## Correlated double sampling of band-limited white noise

A global-shutter pixel with in-pixel sampling stores two values of one node voltage: a reset level before charge transfer and a signal level after it. Their difference removes the reset offset common to both. The white noise of the pixel buffer is also partly common to both, to a degree set by the ratio of the sampling interval $T$ to the time constant $\tau$ of the node. The variance of the difference follows from these two times and the variance of a single sample.

### Premises and conventions

The buffer and the node it drives form a linear filter with unit gain at zero frequency and one pole. With $x(t)$ the input voltage and $y(t)$ the node voltage,

$$
\tau\frac{dy}{dt}+y=x(t),\qquad \tau>0. \tag{1}
$$

The input is the sum of three parts,

$$
x(t)=K+A\,\theta(t-t_1)+w(t). \tag{2}
$$

Here $K$ is the reset level, which may differ from one reset to the next but is constant between the two samples. The step $A$ is the voltage change caused by the transferred charge, and $\theta$ is the unit step function. Transfer is taken as instantaneous and follows immediately after the first sample, at $t_1$. The term $w(t)$ is white noise of zero mean, independent of $K$ and $A$, with

$$
\langle w(t)\,w(t')\rangle=S_0\,\delta(t-t'). \tag{3}
$$

The constant $S_0$ is the two-sided power spectral density, defined for frequencies $-\infty<f<\infty$. The one-sided density, defined for $f>0$, is $S_1=2S_0$. Both have the unit V²/Hz.

Three further premises complete the model:

- The filter has settled to $K$ before the first sample, and the noise has acted for long enough that its filtered value is stationary.
- The two samplers copy $y(t_1)$ and $y(t_1+T)$ without loading the node and without adding noise.
- The parameters $\tau$ and $S_0$ are the same before and after transfer.

Since (1) is linear, $y$ is the sum of a mean response $m(t)$ to $K$ and $A$ and a noise response $v(t)$ to $w$. The two can be treated separately.

### The filtered noise

Multiplying $\tau\dot v+v=w$ by $e^{t/\tau}/\tau$ turns the left side into a total derivative:

$$
\frac{d}{dt}\left(e^{t/\tau}v\right)=\frac{1}{\tau}e^{t/\tau}w(t).
$$

Integration from a starting time $t_0$ gives

$$
v(t)=e^{-(t-t_0)/\tau}v(t_0)+\frac1\tau\int_{t_0}^{t}e^{-(t-t')/\tau}w(t')\,dt'.
$$

For a finite starting value the first term vanishes as $t_0\to-\infty$. With the age $u=t-t'$ of a noise contribution as the variable, the stationary response is

$$
v(t)=\int_0^\infty h(u)\,w(t-u)\,du,\qquad h(u)=\frac1\tau e^{-u/\tau}. \tag{4}
$$

Its mean is zero because the mean of $w$ is zero. For $T\ge0$ its autocorrelation is

$$
R(T)=\langle v(t)v(t+T)\rangle
=\int_0^\infty\!du\int_0^\infty\!du'\,h(u)h(u')\,\langle w(t-u)\,w(t+T-u')\rangle .
$$

By (3), the average in the integrand is $S_0\,\delta(u'-u-T)$. The integral over $u'$ sets $u'=u+T$, which lies within the range of integration, so

$$
R(T)=S_0\int_0^\infty h(u)h(u+T)\,du
=\frac{S_0}{\tau^2}e^{-T/\tau}\int_0^\infty e^{-2u/\tau}\,du
=\frac{S_0}{2\tau}e^{-T/\tau}. \tag{5}
$$

At $T=0$ this is the variance of one sample,

$$
s^2=\frac{S_0}{2\tau}=\frac{S_1}{4\tau}, \tag{6}
$$

and therefore $R(T)=s^2\rho$, where $\rho=e^{-T/\tau}$ is the correlation coefficient of the two samples.

### Variance of the difference

Let $D=v(t_1+T)-v(t_1)$ be the noise in the stored difference, signal sample minus reset sample. Its mean is zero, so its variance is its mean square:

$$
\sigma_D^2=\langle v(t_1+T)^2\rangle+\langle v(t_1)^2\rangle-2\langle v(t_1)v(t_1+T)\rangle .
$$

By stationarity the first two terms are each $s^2$, and the last average is $s^2e^{-T/\tau}$. Hence

$$
\boxed{\;\sigma_D^2=2s^2\left(1-e^{-T/\tau}\right)\;} \tag{7}
$$

The derivation uses second moments alone, so the noise need not be Gaussian.

### Old noise and fresh noise

The same result can be obtained by separating the noise that arrived before the first sample from the noise that arrived after it. Splitting the integral for $v(t_1+T)$ at time $t_1$ gives

$$
v(t_1+T)=\rho\,v(t_1)+g,\qquad
g=\int_0^T h(u)\,w(t_1+T-u)\,du. \tag{8}
$$

The term $g$ contains noise from the interval between the samples, while $v(t_1)$ contains earlier noise. By (3) the two are uncorrelated. The variance of the fresh part is

$$
\langle g^2\rangle=\frac{S_0}{\tau^2}\int_0^T e^{-2u/\tau}\,du
=\frac{S_0}{2\tau}\left(1-e^{-2T/\tau}\right)=s^2(1-\rho^2).
$$

From (8), $D=g-(1-\rho)v(t_1)$. The variances of the two uncorrelated terms add:

$$
\sigma_D^2=s^2(1-\rho^2)+s^2(1-\rho)^2
=s^2(1-\rho)\left[(1+\rho)+(1-\rho)\right]=2s^2(1-\rho).
$$

This is (7). The first term is noise that entered after the reset sample. The second is the part of the old noise that the node has forgotten and that subtraction therefore fails to cancel.

### The result in the frequency domain

For a component proportional to $e^{i2\pi ft}$, equation (1) gives the filter response $H(f)=1/(1+i2\pi f\tau)$. Taking the difference multiplies that component by $e^{i2\pi fT}-1$, whose squared modulus is

$$
\left|e^{i2\pi fT}-1\right|^2=2-2\cos(2\pi fT)=4\sin^2(\pi fT).
$$

This factor is zero at $f=0$ and reaches 4 at odd multiples of $1/(2T)$. Double sampling thus rejects slow noise and amplifies noise near those odd multiples. Summing the power over all frequencies gives

$$
\sigma_D^2=S_0\int_{-\infty}^{\infty}\frac{4\sin^2(\pi fT)}{1+(2\pi f\tau)^2}\,df .
$$

With $z=2\pi f\tau$ and $a=T/\tau$,

$$
\sigma_D^2=\frac{S_0}{\pi\tau}\int_{-\infty}^{\infty}\frac{1-\cos(az)}{1+z^2}\,dz. \tag{9}
$$

The integral of $e^{iaz}/(1+z^2)$ along the real axis can be closed by a semicircle of radius $r>1$ in the upper half-plane. There $|e^{iaz}|\le1$ for $a\ge0$, so the arc contributes at most $\pi r/(r^2-1)$, which tends to zero as $r\to\infty$. The enclosed pole at $z=i$ has residue $e^{-a}/(2i)$. The residue theorem and the real part of the integral then yield

$$
\int_{-\infty}^{\infty}\frac{\cos(az)}{1+z^2}\,dz=\pi e^{-a}.
$$

Setting $a=0$ gives $\pi$ for the first term in (9). The result is $\sigma_D^2=(S_0/\tau)(1-e^{-T/\tau})$, which equals (7) by (6).

### Limits and the crossover

For $T/\tau\to0$, the expansion $1-e^{-T/\tau}=T/\tau+O(T^2/\tau^2)$ gives

$$
\sigma_D^2\simeq 2s^2\frac{T}{\tau}. \tag{10}
$$

The two samples then share nearly the same noise, and the difference cancels it. For $T/\tau\to\infty$ the correlation vanishes and $\sigma_D^2\to2s^2$, the sum of two independent sample variances. The corresponding standard deviation is $\sqrt2\,s$.

Between these limits $\sigma_D^2$ rises monotonically, because $d\sigma_D^2/dT=(2s^2/\tau)e^{-T/\tau}>0$. It equals the variance of a single sample when $2(1-e^{-T/\tau})=1$, that is, at

$$
T_\times=\tau\ln2. \tag{11}
$$

For $T<T_\times$ the difference has less white noise than one sample, and for $T>T_\times$ it has more.

### Noise referred to the charge signal

A short interval reduces the noise, but it also reduces the signal, since the charge step passes through the same filter. After transfer the mean response obeys $\tau\dot m+m=K+A$ with $m(t_1)=K$. Its solution is

$$
m(t)=K+A\left(1-e^{-(t-t_1)/\tau}\right),\qquad t\ge t_1.
$$

The mean difference is therefore

$$
m(t_1+T)-m(t_1)=A(1-\rho). \tag{12}
$$

The reset level $K$ has cancelled for each individual reset, so its fluctuation from one reset to the next does not enter. Dividing the stored difference by the known factor $1-\rho$ gives an unbiased estimate of $A$. The noise variance of this estimate is

$$
\sigma_A^2=\frac{\sigma_D^2}{(1-\rho)^2}=\frac{2s^2}{1-e^{-T/\tau}}. \tag{13}
$$

At fixed $\tau$ this quantity falls monotonically with $T$, because its denominator rises. It diverges as $2s^2\tau/T$ for $T\to0$ and approaches $2s^2$ for $T\to\infty$. At the crossover (11), where the difference has the variance $s^2$, the estimate of the charge step has the variance $4s^2$. Shortening the interval therefore lowers the voltage noise of the difference while worsening the measurement of charge.

The variance of the stored difference, $\sigma_D^2$, is compared with that of the charge-step estimate, $\sigma_A^2$, as the interval $T/\tau$ varies at fixed $\tau$ and $S_0$, both in units of the single-sample variance $s^2$. Towards short intervals the two curves separate, the first falling and the second rising, while at long intervals both approach $2s^2$. At $T_\times$ the difference is exactly as noisy as a single sample, but the estimate still lies well above its long-interval limit.

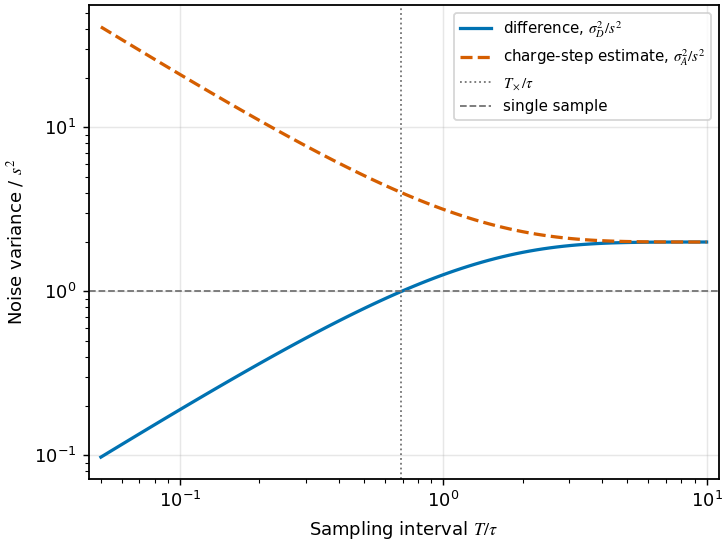

The dependence on $\tau$ at fixed $T$ and fixed density $S_0$ follows by inserting (6) and writing $a=T/\tau$:

$$
\sigma_A^2=\frac{S_0}{T}\,\frac{a}{1-e^{-a}},\qquad
\frac{d}{da}\frac{a}{1-e^{-a}}=\frac{e^{-a}\left(e^{a}-1-a\right)}{(1-e^{-a})^2}>0. \tag{14}
$$

The inequality holds for $a>0$ because $e^a>1+a$. A larger $\tau$ means a smaller $a$, so it lowers $\sigma_A^2$ towards the limit $S_0/T$. This comparison retains the premise that the node has settled before the first sample, and the time needed for that settling grows in proportion to $\tau$.

### Numerical illustration

Consider a model global-shutter pixel with $\tau=$ 500 ns and a sampling interval $T=$ 2000 ns. The one-sided density of the buffer noise is assumed to be $S_1=$ 10⁻¹⁴ V²/Hz, and the voltage step per transferred electron is assumed to have the magnitude 0.1 mV.

Equation (6) gives the standard deviation of a single sample,

$s=\sqrt{S_1/(4\tau)}=$ 0.0707 mV.

The correlation coefficient is $\rho=e^{-T/\tau}=$ 0.0183. By (7), the standard deviation of the difference is

$\sigma_D=s\sqrt{2(1-\rho)}=$ 0.0991 mV,

which is 1.40 times that of a single sample. The crossover (11) lies at $T_\times=$ 347 ns, below the chosen interval, in agreement with this increase.

The fraction of the charge step present in the difference is $1-\rho=$ 0.982. Correcting for it by (13) gives $\sigma_A=$ 0.101 mV. Division by the assumed step per electron yields a white-noise contribution of 1.01 electrons (standard deviation) for this model pixel.